Kirkwood factor of hydrogen-bonded shells and chains with free rotation

Results

• First tetrahedral shell, all four bonds intact, equal donor and acceptor angles θ: g = 1 + 4 cos²(θ/2).
• Linear chain with bond probability p: g = 1 + 2pc/(1 − pt). Here c is the dipole correlation of bonded neighbours, and t is the cosine of the angle between successive bonds.
• If t = c, the chain result becomes g = (1 + pc)/(1 − pc).

1. Definitions and premises

All molecules carry a dipole of the same magnitude μ, with unit vector u pointing from negative to positive charge. For N molecules with total moment M in zero field,

g = ⟨M²⟩/(Nμ²).

Writing M = μ Σ uᵢ and separating the terms i = j gives, for equivalent molecules,

g = 1 + Σ(j≠i) ⟨uᵢ·uⱼ⟩.   (1)

The premises are:

(a) Molecules are rigid as far as their dipole and bond directions are concerned.
(b) Each hydrogen bond O–H···O is straight. Its unit vector b points from the donor oxygen to the acceptor oxygen.
(c) The torsion angle about each bond is uniformly distributed and independent of all others.
(d) Molecules not connected by intact bonds are uncorrelated.

2. Average over one free rotation

Let a vector v be attached to a molecule that turns about the unit vector b by an angle φ. Rodrigues' formula gives

v(φ) = (v·b)b + cos φ [v − (v·b)b] + sin φ (b × v).

Over a full turn cos φ and sin φ average to zero, so

⟨v⟩ = (v·b)b.   (2)

Free rotation keeps the component along the bond and removes the rest.

3. The first tetrahedral shell

Take a water-like molecule with two O–H directions enclosing the angle θ and two acceptor directions enclosing the angle λ. The dipole lies on the bisector of the O–H directions and points opposite to the bisector of the acceptor directions.

For a donor, b lies along O–H, so u·b = cos(θ/2). For an acceptor, b points into the molecule, opposite to the acceptor direction, so u·b = cos(λ/2). Applying (2) to one bonded pair gives

⟨u₀·u₁⟩ = cos(θ/2) cos(λ/2).

The scalar product is symmetric, so the same value holds whether the central molecule donates or accepts. Four intact bonds, with the sum in (1) restricted to the first shell, give

g = 1 + 4 cos(θ/2) cos(λ/2).

For λ = θ this is

g = 1 + 4 cos²(θ/2).   (3)

For ideal tetrahedral directions cos θ = −1/3. Then cos²(θ/2) = (1 + cos θ)/2 = 1/3, and g = 7/3, or 2.33.

4. Correlation along a chain

Now let each molecule donate at most one bond and accept at most one, with no rings. Number the molecules so that molecule k donates to molecule k + 1, and call the bond between them bₖ. Three fixed numbers describe the geometry of each molecule:

d = uₖ·bₖ   (dipole and outgoing bond)
e = uₖ·bₖ₋₁   (dipole and incoming bond)
t = bₖ₋₁·bₖ   (incoming and outgoing bond)

To find ⟨u₀·uₙ⟩ for n intact bonds, average from the far end.

Step 1. Hold molecules 0 to n − 1 fixed and turn molecule n about its incoming bond. By (2), uₙ is replaced by e bₙ₋₁.

Step 2. The vector bₙ₋₁ is attached to molecule n − 1. Turning that molecule about bₙ₋₂ replaces bₙ₋₁ by t bₙ₋₂. Repeating this until b₀ is reached takes n − 1 such steps and gives the factor tⁿ⁻¹.

Step 3. The remaining product is u₀·b₀ = d.

Therefore, with c = de,

⟨u₀·uₙ⟩ = c tⁿ⁻¹.   (4)

The nearest-neighbour correlation is c. Each further bond multiplies the correlation by t, because the bond direction is what passes orientation along the chain.

5. When are t and c equal?

Split the incoming and outgoing bond vectors into parts parallel and perpendicular to u. If ψ is the angle between their perpendicular parts,

t = c + √(1 − d²) √(1 − e²) cos ψ.

Thus t = c if the two perpendicular parts are at right angles, or if the dipole is parallel or antiparallel to one of the bonds. The ideal tetrahedral water-like molecule of section 3 meets the first condition: the plane of its O–H directions is perpendicular to the plane of its acceptor directions. In that case (4) becomes ⟨u₀·uₙ⟩ = cⁿ.

6. Sum over the chain

Let each successive bond be intact with probability p, independently of the others and of the torsion angles. The molecule n places further along is connected to molecule 0 with probability pⁿ. The same holds in the backward direction, and the scalar product in (4) is symmetric. Equation (1) becomes

g = 1 + 2 Σ(n≥1) pⁿ c tⁿ⁻¹.

For |pt| < 1 the geometric series gives

g = 1 + 2pc/(1 − pt).   (5)

Setting t = c and using a common denominator gives

g = (1 + pc)/(1 − pc).   (6)

7. The limit p → 1

For p < 1 a chain contains L molecules with probability (1 − p)pᴸ⁻¹, so its mean length is

⟨L⟩ = 1/(1 − p).

This diverges as p → 1. For |t| < 1, however, g tends to the finite value

g₁ = 1 + 2c/(1 − t).   (7)

Subtracting (5) from (7) gives

g₁ − g = 2c [1/(1 − t) − p/(1 − pt)]
= 2c(1 − p)/[(1 − t)(1 − pt)].   (8)

The distance from the limit is thus proportional to 1 − p as p approaches 1. The chain length diverges while g saturates, because free rotation makes the correlation in (4) decay along the chain.

8. A model of 1-propanol

Give the oxygen four ideal tetrahedral directions: h towards hydrogen, q towards carbon, and two acceptor directions, of which one, l, is used. The scalar product of any two different directions is −1/3.

Let the dipole be the sum of an O–H moment along h and a C–O moment along q, both pointing away from oxygen. The rest of the carbon chain carries no moment in this model. With r the ratio of the C–O moment to the O–H moment,

u = (h + rq)/s,   s² = 1 + r² − 2r/3.

The outgoing bond is h and the incoming bond is −l. Hence

t = −l·h = 1/3,
d = (1 − r/3)/s,
e = (1 + r)/(3s).

Multiplying d by e and clearing fractions gives

c = (1 + r)(3 − r)/[3(3 − 2r + 3r²)].   (9)

Subtracting t gives

c − t = 4r(1 − r)/[3(3 − 2r + 3r²)].

The denominator is positive, so c exceeds t for 0 < r < 1. Equation (5), with separate c and t, is then the one to use.

9. Numerical illustration: cooling the model liquid

Take an assumed moment ratio r = 0.5. Equation (9) gives c = 0.455, while t = 1/3.

To connect p with temperature, treat each possible bond as an independent two-state system at constant pressure. Breaking it costs an assumed enthalpy ΔH = 20 kJ/mol and gains an assumed entropy ΔS = 50 J/(mol K), both independent of temperature. The Boltzmann ratio of intact to broken bonds is

p/(1 − p) = exp[(ΔH − TΔS)/(RT)],

where R is the gas constant. Since ΔH > 0, this ratio grows on cooling, and p → 1 as T → 0 within the model. Equation (5) then gives:

T = 300 K:  p = 0.8813,  ⟨L⟩ = 8.42,  g = 2.134
T = 250 K:  p = 0.9736,  ⟨L⟩ = 37.9,  g = 2.310
T = 200 K:  p = 0.9976,  ⟨L⟩ = 410,  g = 2.359
Limit p → 1:  g₁ = 2.364

Between the first and last temperatures the mean chain length grows by a factor of 48.7, but g grows by a factor of only 1.11. Using (6) with this c would give 2.667 at p = 1, which is too large for the model because c exceeds t. The model's Kirkwood factor on cooling therefore approaches 2.364.

How much does g still gain as the chains grow longer and longer? The curve shows equation (5) against the mean chain length, with p = 1 − 1/⟨L⟩ and with r = 0.5 and t = 1/3 held fixed; the points mark the three temperatures above. Short chains account for most of the rise: at 300 K, g has already covered 83 % of the way from 1 to g₁, and beyond that the curve flattens towards the limit.

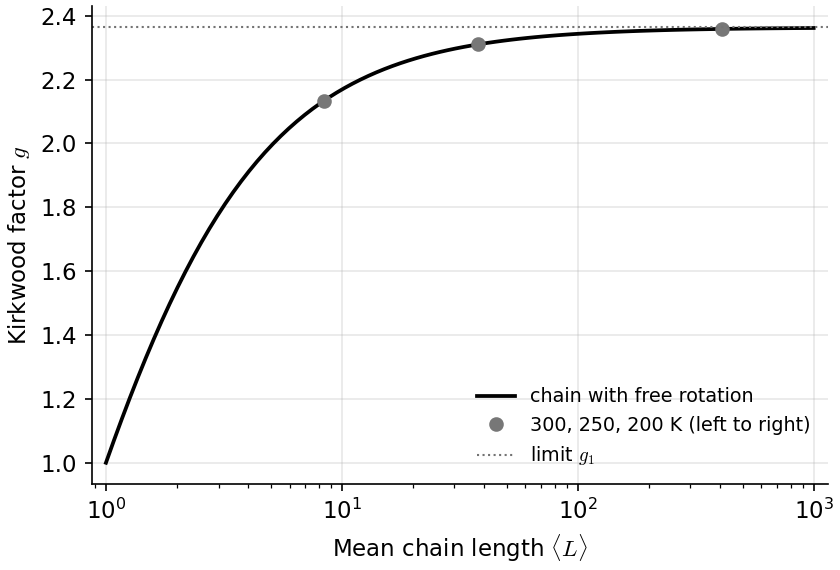

